# Equal speeds for differential pumping stages

**Student:** I have a silicon sample oxidising in an oxygen cell, and an electron analyser that needs far lower pressure. Between them sit $n$ pumped stages in a row, joined by small apertures. I have a fixed total pumping speed to share out. You want me to split it equally, although my apertures differ widely. That looks wrong to me.

**Lecturer:** Then let us derive it. Call the cell chamber 0, at pressure $p_0>0$, and the stages $1,\dots,n$, at pressures $p_i$. Aperture $i$ joins chamber $i-1$ to chamber $i$. The analyser is part of stage $n$, and no aperture follows it. The premises are:

1. The state is steady. In each chamber the gas is uniform, isotropic and Maxwellian at one common temperature $T$.
2. The apertures are holes in thin walls, and the flow through them is molecular: molecules cross without colliding with one another.
3. The pump of stage $i$ removes gas at the throughput $S_ip_i$, with a speed $S_i$ that does not depend on pressure. It returns no gas, and the stage walls neither release nor absorb any.
4. The total $S_t=\sum_{i=1}^n S_i$ and the number of stages $n$ are fixed.

Throughput means pressure times volume per time. At fixed $T$ it is $k_BT$ times the number of molecules per time.

**Student:** The silicon consumes oxygen. Where does that enter?

**Lecturer:** In the cell's own balance. The gas inlet replaces what the sample takes up and what leaves through aperture 1, so that $p_0$ stays fixed. The stages see the cell through $p_0$.

## Conductance of an aperture

**Lecturer:** Let $\nu$ be the number density on one side of a hole of area $A$, $m$ the molecular mass and $v$ the velocity component along the hole's axis. The number of molecules crossing from that side, per area and time, is

$$
\nu\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv
=\nu\sqrt{\frac{m}{2\pi k_BT}}\;\frac{k_BT}{m}
=\nu\sqrt{\frac{k_BT}{2\pi m}} .
$$

Molecules cross independently in both directions, so the net rate is the difference of two such terms. Multiply by $A\,k_BT$ and use $p=\nu k_BT$. The net throughput from chamber $i-1$ to chamber $i$ is

$$
Q_i=C_i\,(p_{i-1}-p_i),\qquad C_i=A_i\sqrt{\frac{k_BT}{2\pi m}} .
$$

The conductance $C_i$ has the dimension of a pumping speed and does not depend on pressure.

## Balance of each stage

**Student:** So what enters a stage goes into its pump.

**Lecturer:** Part of it moves on to the next stage. In the steady state

$$
C_i(p_{i-1}-p_i)=S_ip_i+C_{i+1}(p_i-p_{i+1}),\qquad i=1,\dots,n,
$$

where we set $C_{n+1}=0$ because nothing follows stage $n$. The term with $p_{n+1}$ then drops out.

Start at the far end. For $i=n$ the balance gives $p_{n-1}=(1+S_n/C_n)\,p_n$. Going backwards, each earlier pressure is a fixed multiple of $p_n$. If $p_n$ is positive, then $p_{n-1}\ge p_n$, and the balance rewritten as

$$
p_{i-1}=p_i+\frac{S_i}{C_i}\,p_i+\frac{C_{i+1}}{C_i}\,(p_i-p_{i+1})
$$

shows step by step that $p_{i-1}\ge p_i$ for every $i$. The multiples are therefore positive, and since $p_0>0$, $p_n$ is indeed positive. We may divide by $p_i$. With $r_i=p_{i-1}/p_i$,

$$
r_i=1+\frac{S_i}{C_i}+\frac{C_{i+1}}{C_i}\left(1-\frac{1}{r_{i+1}}\right)\quad(i<n),
\qquad r_n=1+\frac{S_n}{C_n}.
$$

The overall ratio is the product of the steps, because the intermediate pressures cancel:

$$
R=\frac{p_0}{p_n}=\frac{p_0}{p_1}\,\frac{p_1}{p_2}\cdots\frac{p_{n-1}}{p_n}=\prod_{i=1}^n r_i .
$$

## When the ratio becomes a simple product

**Student:** You are about to throw away everything except $S_i/C_i$. I want to know what that costs.

**Lecturer:** We can enclose the cost. Every $r_i\ge1$, so the bracket $1-1/r_{i+1}$ lies between 0 and 1. Hence

$$
\frac{S_i}{C_i}<r_i\le\frac{S_i+C_i+C_{i+1}}{C_i}.
$$

Multiply these over all stages, with every $S_i>0$, and write

$$
P=\prod_{i=1}^n\frac{S_i}{C_i},\qquad \delta_i=\frac{C_i+C_{i+1}}{S_i}.
$$

The result is

$$
1<\frac{R}{P}\le\prod_{i=1}^n(1+\delta_i).
$$

For a fixed number of stages the right side tends to 1 when all $\delta_i$ tend to 0. So if each speed greatly exceeds the conductances of both adjoining apertures,

$$
R\simeq P=\frac{S_1S_2\cdots S_n}{C_1C_2\cdots C_n}.
$$

**Student:** Why both apertures? The product has just $C_i$ beneath $S_i$.

**Lecturer:** Because gas leaves stage $i$ by three routes: into the pump, back through aperture $i$, and onward through aperture $i+1$. The simple product keeps the pump alone. The condition $S_i\gg C_i$ removes the backward route, and $S_i\gg C_{i+1}$ removes the onward one.

## Sharing out the total speed

**Student:** Now my main objection. A wide aperture lets more gas through. Surely the stage behind it deserves a larger pump.

**Lecturer:** Look at where the conductances stand in $P$. They form the factor $1/(C_1\cdots C_n)$, and moving speed from one stage to another does not change that factor. We have to maximise $S_1S_2\cdots S_n$ at a fixed sum.

Let $s=S_t/n$ be the mean speed, and $x_i=S_i/s$, so that $\sum x_i=n$. For positive $x$ we have $\ln x\le x-1$, with equality at $x=1$ alone: the function $x-1-\ln x$ has derivative $1-1/x$, so it falls up to $x=1$, where it vanishes, and rises afterwards. Therefore

$$
\ln\frac{S_1\cdots S_n}{s^n}=\sum_{i=1}^n\ln x_i\le\sum_{i=1}^n(x_i-1)=0 .
$$

Equality requires every $x_i=1$. A split with some $S_i=0$ has a vanishing product and cannot win either. Thus

$$
P\le P_{\max}=\frac{(S_t/n)^n}{C_1C_2\cdots C_n},\qquad\text{reached at } S_1=\dots=S_n=\frac{S_t}{n}.
$$

**Student:** Let me test it with my own proposal, speeds in proportion to conductances.

**Lecturer:** Then $S_i=S_tC_i/\sum_jC_j$, and every factor $S_i/C_i$ equals $S_t/\sum_jC_j$. Compared with the equal split,

$$
\frac{P_{\text{prop}}}{P_{\max}}=\frac{n^n\,C_1C_2\cdots C_n}{\left(C_1+C_2+\dots+C_n\right)^n}\le1 .
$$

This is the same inequality, applied to the conductances in place of the speeds. Your proposal ties with the equal split when all conductances are equal, because then it is the equal split. Otherwise it loses.

**Student:** Then a different argument. The first stage takes nearly all the gas. It should get the biggest pump.

**Lecturer:** The throughput a pump removes is not the quantity you want to maximise. In the simple product, doubling $S_1$ halves $p_1$, and every later pressure halves with it. Doubling $S_n$ leaves the earlier pressures alone and halves $p_n$. The final pressure gains the same factor. What matters is the relative change of speed:

$$
\frac{\partial\ln P}{\partial S_i}=\frac1{S_i}.
$$

A small amount of speed helps most where the present speed is smallest. If two speeds differ, shifting a little from the larger to the smaller raises $P$.

## Does the approximation spoil the maximum?

**Student:** There is a gap. You maximised $P$, but I care about $R$. Among all possible splits there are some with a tiny speed in one stage. There your condition fails, and $R$ may be much larger than $P$. Perhaps one of those splits wins.

**Lecturer:** That is a fair objection, and the upper bound answers it, because it needs no condition on the speeds. For any split with total $S_t$,

$$
R\le\frac{\prod_{i=1}^n(S_i+C_i+C_{i+1})}{C_1\cdots C_n}.
$$

The factors in the numerator have the fixed sum $S_t+\Lambda$, where

$$
\Lambda=\sum_{i=1}^n(C_i+C_{i+1})=C_1+2\,(C_2+\dots+C_n).
$$

The inequality we proved for speeds holds for any positive numbers with a fixed sum, so

$$
R\le U=\frac{1}{C_1\cdots C_n}\left(\frac{S_t+\Lambda}{n}\right)^n .
$$

The equal split has a full ratio $R_{\text{eq}}>P_{\max}$. For every other split, therefore,

$$
\frac{R}{R_{\text{eq}}}\le\frac{U}{R_{\text{eq}}}<\left(1+\frac{\Lambda}{S_t}\right)^n .
$$

When $S_t$ greatly exceeds $n\Lambda$, the right side is close to 1. No split, however lopsided, can then beat the equal one by more than a small fraction.

**Student:** "Small fraction" is not "zero". Is the equal split the true maximum of $R$?

**Lecturer:** It is the maximum of the leading product. Two stages show the difference. Eliminating $p_1$ from the two balances gives

$$
R=\frac{(S_1+C_1+C_2)(S_2+C_2)-C_2^2}{C_1C_2}.
$$

Put $S_2=S_t-S_1$ and differentiate:

$$
\frac{dR}{dS_1}=\frac{S_t-C_1-2S_1}{C_1C_2}.
$$

For $S_t>C_1$ the derivative changes from positive to negative at

$$
S_1=\frac{S_t-C_1}{2},\qquad S_2=\frac{S_t+C_1}{2}.
$$

The best speeds differ by $C_1$, which is small beside either of them under our condition. The two brackets in $R$ have a fixed sum. They are equal at the optimum and differ by $C_1$ at the equal split, so their product is lower there by $C_1^2/4$. The full ratio is thus lower by

$$
R_{\text{best}}-R_{\text{eq}}=\frac{C_1}{4C_2}.
$$

**Student:** And the shift goes to the second stage, not to the first, where I wanted my big pump.

**Lecturer:** Yes. The path back into the cell already removes gas from stage 1, with conductance $C_1$. The full optimum counts that path as if it were part of the pumping.

## Numbers for the oxygen cell

**Student:** Give me a case with apertures as unequal as mine.

**Lecturer:** Take a model instrument with three stages. The silicon sample sits in oxygen at 10 Pa, all gas is at 300 K, and the molecular mass is 32.0 amu. The total speed is 0.3 m³/s. The aperture diameters and their conductances, from $C_i=A_i\sqrt{k_BT/(2\pi m)}$, are:

| Aperture | Diameter (mm) | Conductance (m³/s) |
|---|---|---|
| 1 | 0.05 | 2.19 × 10⁻⁷ |
| 2 | 4 | 0.00140 |
| 3 | 6 | 0.00315 |

**Student:** Is the flow molecular at the cell pressure?

**Lecturer:** We check with hard spheres of an assumed collision diameter of 0.36 nm. Their mean free path is $\lambda=k_BT/(\sqrt2\,\pi d_c^2\,p)$, with $d_c$ the collision diameter. In the cell this is 0.719 mm, or 14.4 diameters of aperture 1. At the other two apertures the upstream mean free path also exceeds ten diameters, so we apply premise 2 throughout.

The equal split gives each stage 0.100 m³/s. The three values of $\delta_i$ are 0.0140, 0.0455 and 0.0315. I compare it with your plan of a large first pump: 0.20, 0.06 and 0.04 m³/s, which has the same total. The full ratio comes from the recursion for $r_i$, and the final oxygen pressure is $p_3=p_0/R$.

| Split | Product $P$ | Full ratio $R$ | $p_3$ (Pa) |
|---|---|---|---|
| Equal | 1.04 × 10⁹ | 1.13 × 10⁹ | 8.83 × 10⁻⁹ |
| Large first pump | 4.98 × 10⁸ | 5.80 × 10⁸ | 1.72 × 10⁻⁸ |

**Student:** My plan leaves the analyser at 1.95 times the pressure of yours. Could some cleverer split still beat the equal one?

**Lecturer:** By very little. Here $U/R_{\text{eq}}$ is 1.0013, so no split of the same total can raise the full pressure ratio by more than 0.13 percent. In this model the equal split is that close to the best, although the largest conductance is 14400 times the smallest.

The full ratio $R$ is compared here with the simple product $P$ as the first stage's share $S_1/S_t$ varies and the other two stages divide the rest equally. The total speed stays at 0.3 m³/s, and the gas and apertures are those of the model instrument. $R$ lies above $P$, but both peak close to the equal split and fall off on either side.

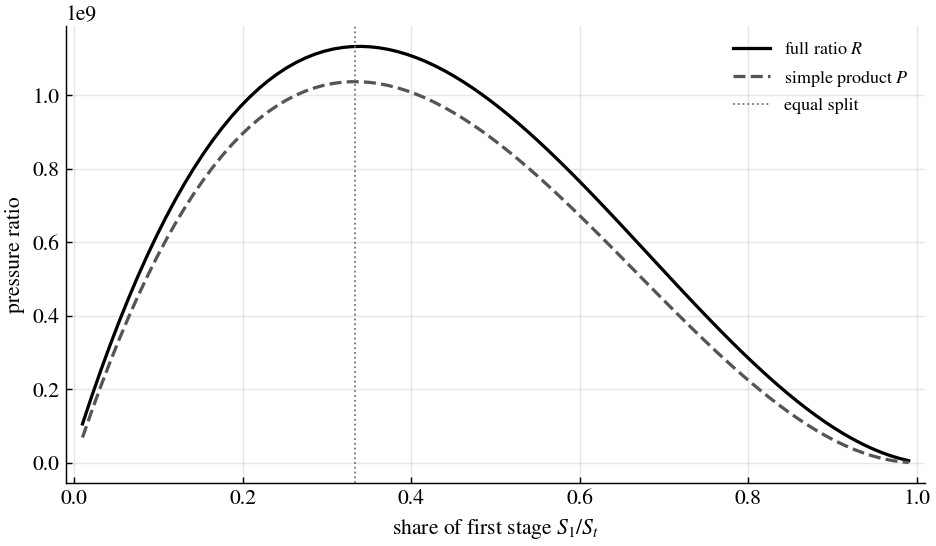

